## Inferring the dose penalty of a contrast-enhancement layer

A bleachable diazonium layer lies on a g-line resist and is exposed at 436 nm. How much extra incident dose can it cost, and what quantum yield does that imply?

The data below describe a model layer. They are made for this exercise and rounded as readings are. Transmittance is the irradiance leaving the layer divided by that entering it, at the stated cumulative incident dose. The uncertainties are independent standard uncertainties.

| Quantity | Value | Uncertainty |
|---|---|---|
| Initial transmittance $T_0$ | 0.082 | 0.002 |
| Transmittance $T_m$ at 60 mJ/cm² | 0.353 | 0.005 |
| Transmittance $T_1$ at $E_1$ | 0.766 | 0.005 |
| Incident dose $E_1$ (mJ/cm²) | 120 | 2 |
| Thickness $d$ (nm) | 500 | 5 |
| Bleachable molecules per area $N$ (cm⁻²) | 7.3 × 10¹⁶ | 2 × 10¹⁵ |

**Task.** Find the Dill parameters $A$ and $C$, the upper bound on the dose penalty, and the quantum yield $\phi$, with their uncertainties.

### Model

Light enters at normal incidence and nothing reflects. Bleaching is irreversible, its products are transparent ($B=0$), and molecules do not move. With $m$ the unbleached fraction, initially 1, and $I$ the irradiance at depth $z$,

$$\frac{\partial I}{\partial z}=-AmI,\qquad \frac{\partial m}{\partial t}=-CIm .$$

Hence $\partial I/\partial z=(A/C)\,\partial m/\partial t$. Let $E$ be the incident dose and $D$ the dose delivered to the resist. Integrating over depth and time gives the penalty

$$P=E-D=\frac{A}{C}\left(d-\int_0^d m\,dz\right).$$

At finite dose $m>0$, so $P<Ad/C$. On full bleaching the integral vanishes and $P$ approaches

$$P_\infty=\frac{Ad}{C}.$$

For absorption cross-section $\sigma$ and photon energy $h\nu$, $A=N\sigma/d$ and $C=\phi\sigma/(h\nu)$, where $\phi$ counts molecules bleached per absorbed photon. Therefore

$$P_\infty=\frac{N\,h\nu}{\phi}.$$

This is the photon budget: each bleachable molecule costs on average $1/\phi$ absorbed photons.

### From transmittance to parameters

Write $S=A\int_0^d m\,dz$, so that $T=e^{-S}=dD/dE$. Differentiating $E-D=(Ad-S)/C$ with respect to $E$ gives $dS/dE=-C(1-T)$, and thus

$$\frac{dT}{dE}=CT(1-T),\qquad \ln\frac{T}{1-T}=\ln\frac{T_0}{1-T_0}+CE .$$

The log-odds of transmittance rise linearly with incident dose, with slope $C$. Define

$$a=Ad=\ln\frac1{T_0},\qquad \Lambda=CE_1=\ln\frac{T_1}{1-T_1}-\ln\frac{T_0}{1-T_0}.$$

The data give $a=$ 2.50 and $\Lambda=$ 3.60. Then:

- $A=a/d=$ 5.00 × 10⁴ cm⁻¹
- $C=\Lambda/E_1=$ 0.0300 cm²/mJ
- $P_\infty=aE_1/\Lambda=$ 83.3 mJ/cm²
- $\phi=Nh\nu/P_\infty=$ 0.399

The reading $T_m$ was not used in this inference. The line predicts 0.351 at that dose, which differs from the reading by less than the reading's standard uncertainty.

### Penalty at a chosen dose

Integrating $T=dD/dE$ over the incident dose gives $e^{CD}-1=T_0(e^{CE}-1)$. Solving for $E$ and subtracting $D$,

$$P(D)=\frac1C\ln\left[\frac1{T_0}-\left(\frac1{T_0}-1\right)e^{-CD}\right].$$

To deliver 40 mJ/cm² to the resist, the layer requires 72.6 mJ/cm² extra, or 87.1 % of the bound. The total incident dose is 113 mJ/cm².

The dose penalty $P$ is plotted against the delivered dose $D$, with $T_0=$ 0.082 and $C=$ 0.0300 cm²/mJ held fixed. It rises steeply at first, then levels off towards the bound $P_\infty$.

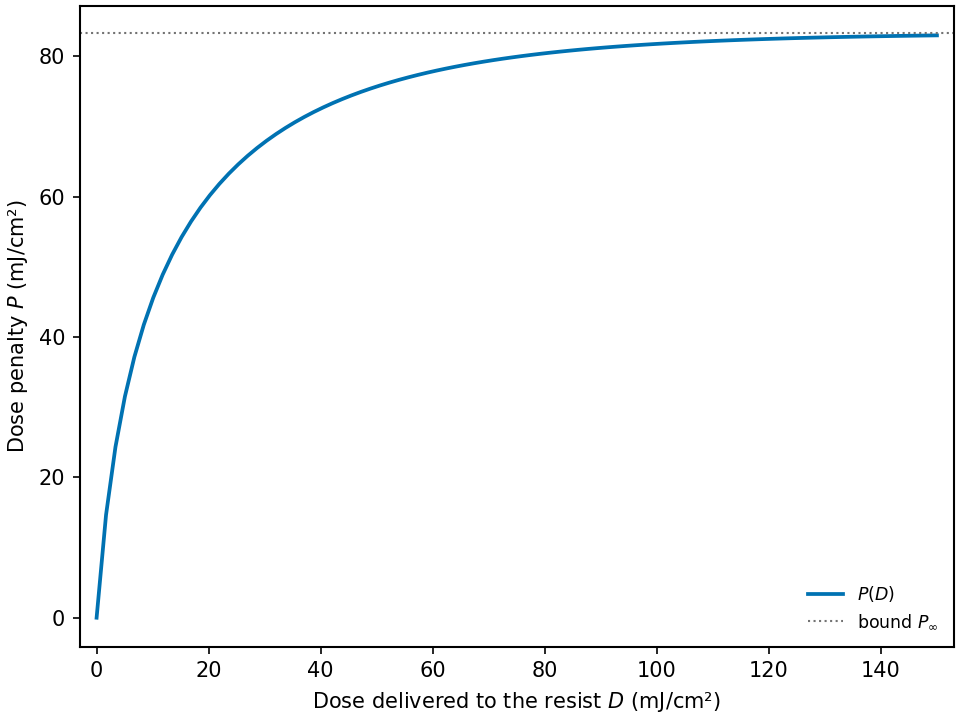

### How errors carry through

Differentiate $\ln P_\infty=\ln a+\ln E_1-\ln\Lambda$:

$$\frac{\delta P_\infty}{P_\infty}=\frac{\delta E_1}{E_1}+\left[\frac1{(1-T_0)\Lambda}-\frac1a\right]\frac{\delta T_0}{T_0}-\frac{\delta T_1}{T_1(1-T_1)\Lambda}.$$

The two $T_0$ terms have opposite signs because a lower $T_0$ raises both $a$ and $\Lambda$. In magnitude, the standard uncertainties of $E_1$, $T_0$ and $T_1$ contribute 1.7 %, 0.24 % and 0.77 %. The dose reading contributes most.

For the other parameters,

$$\frac{\delta C}{C}=-\frac{\delta E_1}{E_1}+\frac{\delta T_1}{T_1(1-T_1)\Lambda}-\frac{\delta T_0}{T_0(1-T_0)\Lambda},$$

$$\frac{\delta A}{A}=-\frac{\delta T_0}{aT_0}-\frac{\delta d}{d},\qquad \frac{\delta\phi}{\phi}=\frac{\delta N}{N}-\frac{\delta P_\infty}{P_\infty}.$$

To first order, independent contributions add in quadrature:

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| $A$ (cm⁻¹) | 5.00 × 10⁴ | 699 |
| $C$ (cm²/mJ) | 0.0300 | 5.94 × 10⁻⁴ |
| $P_\infty$ (mJ/cm²) | 83.3 | 1.54 |
| $\phi$ | 0.399 | 0.0132 |

Thickness affects $A$ but cancels from $P_\infty$, since $T_0$ supplies the product $Ad$ directly. The dose bound thus follows from the optical readings, and the areal density $N$ turns it into a quantum yield.